# How a tungsten phonon spectrum responds to its spring constants

## The question

Model bcc tungsten as atoms of mass $M$ = 183.84 amu joined by harmonic springs that act along the bonds. Each atom has eight first-neighbour springs of constant $k_1$ and six second-neighbour springs of constant $k_2$. The assumed values are $k_1$ = 50 N/m and $k_2$ = 25 N/m.

Let $\omega_L$ be the highest angular frequency, $x=\omega/\omega_L$, and $g(x)$ the density of states of all three branches, with $\int_0^1 g\,dx=1$. How do $\omega_L$ and the shape of the spectrum respond to each change below, made separately from the starting values?

- **A.** Both constants fall by 10 percent.
- **B.** $k_2$ alone rises by 20 percent.
- **C.** $k_1$ alone rises by 20 percent.
- **D.** $k_2$ alone is quadrupled.

## The tool: a Legendre fit from moments

Write $u_{2n}=\int_0^1 x^{2n}g\,dx$. The even Legendre polynomials are orthogonal on $(0,1)$, with $\int_0^1P_{2n}^2dx=1/(4n+1)$. Truncating the expansion after $P_4$ gives

$$p(x)=1+a_2P_2(x)+a_4P_4(x),$$

$$a_2=\tfrac52(3u_2-1),\qquad a_4=\tfrac98(35u_4-30u_2+3).$$

For square-integrable $g$, this is the least-squares fit among even polynomials of degree up to 4. The error $g-p$ is orthogonal to $P_0$, $P_2$ and $P_4$, so $p$ reproduces the norm, $u_2$ and $u_4$.

## The moments come from the springs

For wavevector $\mathbf q$, the dynamical matrix is

$$D(\mathbf q)=\frac1M\sum_{\mathbf R}k_{\mathbf R}\,\mathbf n\mathbf n^T(1-\cos\mathbf q\cdot\mathbf R),$$

where $\mathbf R$ runs over the 14 neighbours and $\mathbf n=\mathbf R/|\mathbf R|$. Its eigenvalues are $\omega^2$. Define $S_1=8k_1+6k_2$ and $S_2=8k_1^2+6k_2^2$. Cubic symmetry gives $\sum k_{\mathbf R}\mathbf n\mathbf n^T=(S_1/3)I$. Averaging $\mathrm{Tr}\,D/3$ and $\mathrm{Tr}\,D^2/3$ over the Brillouin zone then gives

$$\langle\omega^2\rangle=\frac{S_1}{3M},\qquad \langle\omega^4\rangle=\frac{1}{M^2}\left(\frac{S_1^2}{9}+\frac{S_2}{3}\right).$$

Since $1-\cos\mathbf q\cdot\mathbf R\le2$, no eigenvalue exceeds $2S_1/(3M)$. With cubic lattice constant $a$, the longitudinal mode at $\mathbf q=(\pi/a)(1,1,0)$ reaches this bound: every spring that it stretches has cosine $-1$. Hence

$$\omega_L^2=\frac{2S_1}{3M},\qquad u_2=\frac12,\qquad u_4=\frac14+\frac{3S_2}{4S_1^2}.$$

So $a_2=5/4$ for every choice of positive $k_1$ and $k_2$. The shape of the fit can respond through $a_4$ alone.

Let $\eta$ be the variance of the 14 spring constants divided by their squared mean:

$$\eta=\frac{12(k_1-k_2)^2}{(4k_1+3k_2)^2},\qquad a_4=\frac{9}{64}(15\eta-11).$$

Unequal springs raise $a_4$; equal springs give its minimum.

## Predict by reasoning

$P_4$ has its minimum on $(0,1)$ at $x_m=\sqrt{3/7}$, where $P_4=-3/7$. A fall in $a_4$ therefore raises the fit at $x_m$. It lowers the fit at $x=0$ and $x=1$, where $P_4$ is positive.

- **A.** The relative spread $\eta$ is unchanged, so the shape stays fixed. The frequency $\omega_L$ falls as the square root of the common factor.
- **B.** The smaller constant moves towards the larger one. Thus $\eta$ and $a_4$ fall, and the fit rises at $x_m$. The larger $S_1$ raises $\omega_L$.
- **C.** The constants move apart in ratio, so $a_4$ rises and the fit falls at $x_m$. Since $\eta$ depends on $k_2/k_1$ alone, B and C have opposite effects on the shape, equal in size to first order. The frequency $\omega_L$ rises again.
- **D.** The ratio goes from 1:2 to 2:1, passing through equality. In both states the gap is half the larger constant. The mean, however, drops from $11/14$ to $10/14$ of the larger constant, because the stiff springs are now the minority. So $\eta$ grows by $(11/10)^2$, and $a_4$ ends above its starting value.

## Check by calculation

At the start, $\omega_L$ = 3.47 × 10¹³ s$^{-1}$, $\eta$ = 0.0992, $a_4$ = −1.34 and $p(x_m)$ = 1.75. The table lists changes from these values; a positive entry is a rise.

| Change | $\omega_L$ (percent) | $a_4$ | $p(x_m)$ |
|---|---:|---:|---:|
| A | −5.13 | 0 | 0 |
| B | 2.69 | −0.0888 | 0.0381 |
| C | 7.03 | 0.103 | −0.0443 |
| D | 34.8 | 0.0439 | −0.0188 |

All the predicted signs are confirmed. Quadrupling $k_2$ changes $a_4$ by less than the small rise in B does, because the path crosses the minimum at $k_2=k_1$ and climbs back.

The plot below shows $a_4$ against $k_2/k_1$, the only parameter on which it depends, with the starting state and the end states of B, C and D marked. B and C lie on either side of the start on the falling branch, while D lies beyond the minimum, slightly above the starting value.

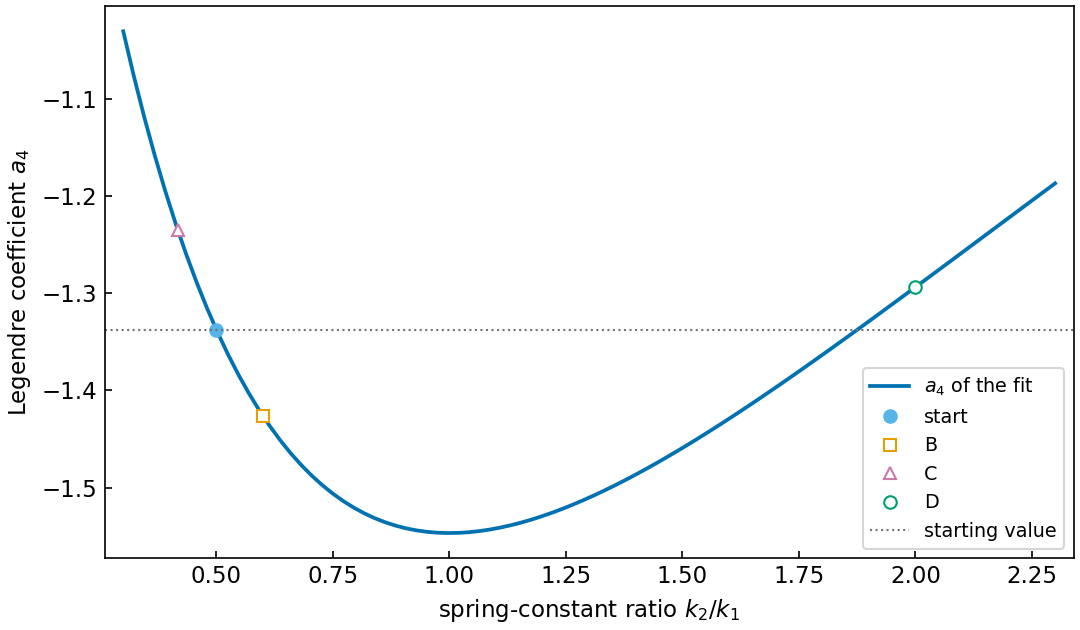

The starting fit has $p(0)$ = −0.127. A density of states cannot be negative, so the last column describes the response of the fit, while the responses of $\omega_L$, $u_2$ and $u_4$ belong to the spring model itself.